Dear colleague,

Your silicon-doped barrier raises a question with a short answer: how much of the dopant charge ends up in the channel? If the surface barrier is held fixed, and if the Fermi energy at the channel is held fixed too, the answer is one half. If that Fermi energy rises as the channel fills, the share falls below one half. Here is the whole derivation, with the signs spelled out so that you can adapt it.

## Premises and signs

Let $z$ run from the free surface of the AlGaN barrier at $z=0$ into the crystal. The barrier occupies $0<z<d$, and the GaN channel layer begins at $z=d$. The elementary charge is $q>0$, and $F$ is the electric field component along $+z$. I write $d^-$ and $d^+$ for the barrier side and the GaN side of the interface. The premises are these.

1. All quantities depend on $z$ alone, and the structure is in equilibrium, so one Fermi level $\mu$ holds throughout.
2. The barrier has uniform permittivity $\varepsilon$ and uniform built-in polarisation $P_b$. The GaN has permittivity $\varepsilon_c$ and uniform built-in polarisation $P_c$. Here "built-in" means spontaneous plus piezoelectric, and the response to the field is contained in the permittivities.
3. The difference $\sigma=P_b-P_c$, taken along $+z$, is positive. There is no other sheet charge at the interface.
4. The barrier is fully depleted: its volume charge density is $qN_D$, with $N_D$ the uniform density of singly charged donors.
5. The channel electrons, with sheet density $n_s$, lie at $z>d$. The GaN contains no other charge, and its field vanishes deep in the layer.
6. Surface levels exchange electrons with the rest of the structure so that the conduction band edge at the surface stays at $q\phi_b$ above $\mu$.

With $E_c(z)$ the conduction band edge, three energies enter:

$$E_c(0)-\mu=q\phi_b,\qquad E_c(d^-)-E_c(d^+)=\Delta E_c,\qquad E_F=\mu-E_c(d^+).$$

Thus $\phi_b$ is a voltage, while $\Delta E_c$ and $E_F$ are energies. Note that $E_F$ is counted from the GaN band edge at the interface, and is positive when the Fermi level lies above that edge.

## The field next to the channel

Start deep in the GaN, where the field is zero, and apply Gauss's law between $d^+$ and that depth. The enclosed charge per area is $-qn_s$, so

$$0-\varepsilon_c F(d^+)=-qn_s,\qquad\text{hence}\qquad \varepsilon_cF(d^+)=qn_s .$$

This holds for any distribution of the electrons over depth, because Gauss's law needs their total alone.

Next, cross the interface. The displacement is $\varepsilon F+P_b$ in the barrier and $\varepsilon_c F+P_c$ in the GaN. It is continuous because there is no free sheet charge at the interface:

$$\varepsilon F(d^-)+P_b=\varepsilon_cF(d^+)+P_c .$$

Inserting the previous result and $\sigma=P_b-P_c$ gives

$$\varepsilon F(d^-)=qn_s-\sigma .$$

The permittivity of GaN has dropped out. If the channel charge is smaller than the polarisation charge, $F(d^-)$ is negative and points towards the surface.

## The field through the barrier

Inside the barrier $P_b$ is uniform and contributes no volume charge. Gauss's law is therefore

$$\varepsilon\frac{dF}{dz}=qN_D .$$

Integrating from $z$ to $d^-$ gives $\varepsilon F(d^-)-\varepsilon F(z)=qN_D(d-z)$, so

$$F(z)=\frac{qn_s-\sigma-qN_D(d-z)}{\varepsilon}.$$

The field is a straight line in $z$, and the band edge is a parabola.

## The band-edge balance

An electron has charge $-q$, so its potential energy rises along the field: $dE_c/dz=qF$. Integrating across the barrier,

$$E_c(d^-)-E_c(0)=q\int_0^dF(z)\,dz .$$

For the right-hand side we need $\int_0^d(d-z)\,dz=d^2/2$. This gives

$$q\int_0^dF\,dz=\frac{qd}{\varepsilon}\,(qn_s-\sigma)-\frac{q^2N_Dd^2}{2\varepsilon}.$$

For the left-hand side, the definitions give $E_c(d^-)-\mu=\Delta E_c-E_F$ and $E_c(0)-\mu=q\phi_b$. The two sides together read

$$\Delta E_c-E_F-q\phi_b=\frac{qd}{\varepsilon}\,(qn_s-\sigma)-\frac{q^2N_Dd^2}{2\varepsilon}.$$

Multiply by $\varepsilon/(qd)$ and solve for the channel charge:

$$\boxed{\,qn_s=\sigma+\frac{qN_Dd}{2}-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)}$$

This is the sheet density under the six premises. Since $E_F$ itself depends on $n_s$, the formula is an equation for $n_s$ and needs a relation $E_F(n_s)$ to close it.

## Where the half comes from

The factor one half is an average over donor positions. To see this, let the donor density be any function $N(z)$. The field becomes

$$F(z)=F(d^-)-\frac{q}{\varepsilon}\int_z^dN(z')\,dz' .$$

When we integrate over $z$ from $0$ to $d$, a donor at $z'$ is counted for every $z$ between $0$ and $z'$. Exchanging the order of integration therefore gives

$$\int_0^dF\,dz=F(d^-)\,d-\frac{q}{\varepsilon}\int_0^dz'N(z')\,dz' .$$

The same algebra as before replaces the dopant term in the boxed formula by

$$q\int_0^d\frac{z'}{d}\,N(z')\,dz' .$$

At fixed $\phi_b$ and $E_F$, a donor at depth $z'$ thus supplies the fraction $z'/d$ of its charge to the channel. Next to the channel the fraction tends to one, and next to the surface it tends to zero. For uniform doping its mean is one half.

You can use this weight directly if you move the silicon. A thin doped sheet of fixed areal density adds more channel charge the closer it lies to the interface, as long as the premises hold.

## What the filling of the channel does to the half

Now let $E_F$ respond. Differentiate the boxed formula with respect to $N_D$, keeping $d$, $\sigma$, $\phi_b$ and $\Delta E_c$ fixed:

$$q\frac{dn_s}{dN_D}=\frac{qd}{2}-\frac{\varepsilon}{qd}\,\frac{dE_F}{dn_s}\,\frac{dn_s}{dN_D}.$$

Collect the derivative of $n_s$ and divide by $qd$. The share of added donors that appears as channel electrons is

$$s=\frac{dn_s}{d(N_Dd)}=\frac{1/2}{1+\dfrac{\varepsilon}{q^2d}\dfrac{dE_F}{dn_s}} .$$

For $dE_F/dn_s>0$ the share is below one half. The reason is visible in the band-edge balance: a higher $E_F$ lowers the barrier's band edge at the interface relative to $\mu$. With the surface end held fixed, the band must then fall further across the barrier, and this takes a more negative field and a smaller $n_s$.

A linear relation closes the problem by hand. Put $E_F=E_a+\beta n_s$ with constants $E_a$ and $\beta>0$, and define the length $\delta=\varepsilon\beta/q^2$. Dividing the boxed formula by $q$ and moving the term with $\beta n_s$ to the left gives

$$n_s\left(1+\frac{\delta}{d}\right)=\frac{\sigma}{q}+\frac{N_Dd}{2}-\frac{\varepsilon}{qd}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_a}{q}\right),$$

and the share becomes $s=\tfrac12\,d/(d+\delta)$.

## Where the rest of the charge goes

Let the field outside the crystal vanish, as an added premise for this section. The total surface charge per area $Q_s$, meaning surface levels plus the polarisation charge $-P_b$, then follows from Gauss's law at $z=0$:

$$Q_s=\varepsilon F(0^+)=qn_s-\sigma-qN_Dd .$$

Rearranged, this is the neutrality condition $Q_s+\sigma+qN_Dd-qn_s=0$. Its derivative with respect to $qN_Dd$ at fixed $\sigma$ is

$$\frac{dQ_s}{d(qN_Dd)}=s-1 .$$

The surface therefore takes up the fraction $1-s$ of the donor electrons: one half at fixed $E_F$, and more than one half when $E_F$ rises with $n_s$.

The fixed barrier is essential here. Suppose instead that the surface levels cannot exchange electrons, so that $Q_s$ is fixed. Neutrality then gives

$$qn_s=Q_s+\sigma+qN_Dd ,$$

and the whole dopant charge reaches the channel. What gives way is the surface barrier. Writing the field as $F(z)=(Q_s+qN_Dz)/\varepsilon$ and repeating the band-edge balance,

$$\phi_b=\frac{\Delta E_c-E_F}{q}-\frac{Q_sd}{\varepsilon}-\frac{qN_Dd^2}{2\varepsilon}.$$

With $dE_F/dn_s>0$, doping now lowers $\phi_b$ through both the last term and $E_F$. If you insert this $\phi_b$ into the boxed formula, you recover the full dopant charge. The two statements, half and whole, thus describe two different surface conditions within the same electrostatics.

## A check on full depletion

Premise 4 can be tested once $n_s$ is known. Suppose $qn_s<\sigma$. Then $F(d^-)<0$, and since $F$ increases with $z$, it is negative throughout the barrier. The band edge falls steadily from the surface to the interface, and its smallest height above $\mu$ is

$$E_c(d^-)-\mu=\Delta E_c-E_F\equiv\Lambda .$$

Two kinds of charge could spoil the depletion. For a donor level at $E_D$ below the band edge, with twofold spin degeneracy when occupied, the probability that a donor is neutral is largest at the interface:

$$f=\frac{1}{1+\tfrac12\exp[(\Lambda-E_D)/k_BT]} .$$

For mobile electrons in a parabolic band of mass $m$, treated semiclassically, the Fermi function lies below the Boltzmann factor. Their density in the barrier therefore stays below

$$n_b=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{-\Lambda/k_BT} .$$

On the computed band profile, the charge left out by premise 4 is then at most the fraction $f+n_b/N_D$ of the donor charge.

## Your barrier in numbers

Take Al$_x$Ga$_{1-x}$N with $x=$ 0.25, a thickness of 20 nm and 10¹⁸ cm⁻³ of silicon at 300 K. I assume that each silicon atom acts as one single donor. The remaining parameters are assumed too, so the results belong to this model:

| Assumed parameter | Value |
|---|---|
| polarisation charge $\sigma/q$ | 1.2 × 10¹³ cm⁻² |
| relative permittivity of the barrier | 9 |
| surface barrier $\phi_b$ | 1.4 V |
| band step $\Delta E_c$ | 0.45 eV |
| $E_a$ | 0.05 eV |
| $\beta$ | 2.5 × 10⁻¹⁴ eV cm² |
| donor depth $E_D$ | 20 meV |
| electron mass $m$ in the barrier | 0.2 free-electron masses |

The length $\delta$ is 1.24 nm. The closed formula gives $n_s=$ 9.898 × 10¹² cm⁻², and with it $E_F=$ 0.297 eV. The three terms of the boxed formula, divided by $q$, are:

| Term | Contribution to $n_s$ |
|---|---|
| polarisation | 1.2 × 10¹³ cm⁻² |
| half the dopant charge | 1.00 × 10¹² cm⁻² |
| band term | −3.10 × 10¹² cm⁻² |

Without doping, and with the same $\phi_b$, the model gives 8.956 × 10¹² cm⁻². The silicon amounts to 2.00 × 10¹² donors per cm², and it raises the channel density by 9.41 × 10¹¹ cm⁻². The share is $s=$ 0.471, below one half because $E_F$ has risen. The surface takes up the remaining fraction, 0.529.

Compared with the one half that holds at fixed $E_F$, the share $s$ with $E_F$ rising as the channel fills is smaller at every barrier thickness plotted. Here $\phi_b$ is held fixed, $\beta$ is 2.5 × 10⁻¹⁴ eV cm² and the relative permittivity is 9. The gap is widest for thin barriers and narrows as $d$ grows, because $\delta$ then counts for less beside $d$.

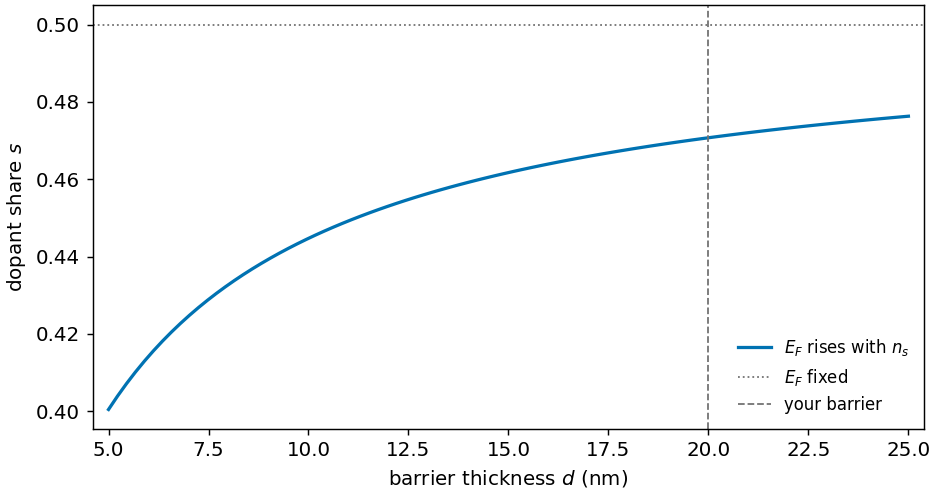

The depletion check closes the argument. The channel charge is below the polarisation charge, and the field runs from −8.25 × 10⁵ V/cm at the surface to −4.23 × 10⁵ V/cm at the interface. It is negative throughout, so the band edge is lowest at the interface, where it lies $\Lambda=$ 0.153 eV above the Fermi level. The neutral donors and mobile electrons left out then amount to at most 1.8 % of the donor charge. In this model, your 20 nm barrier delivers slightly less than half of its silicon charge to the channel.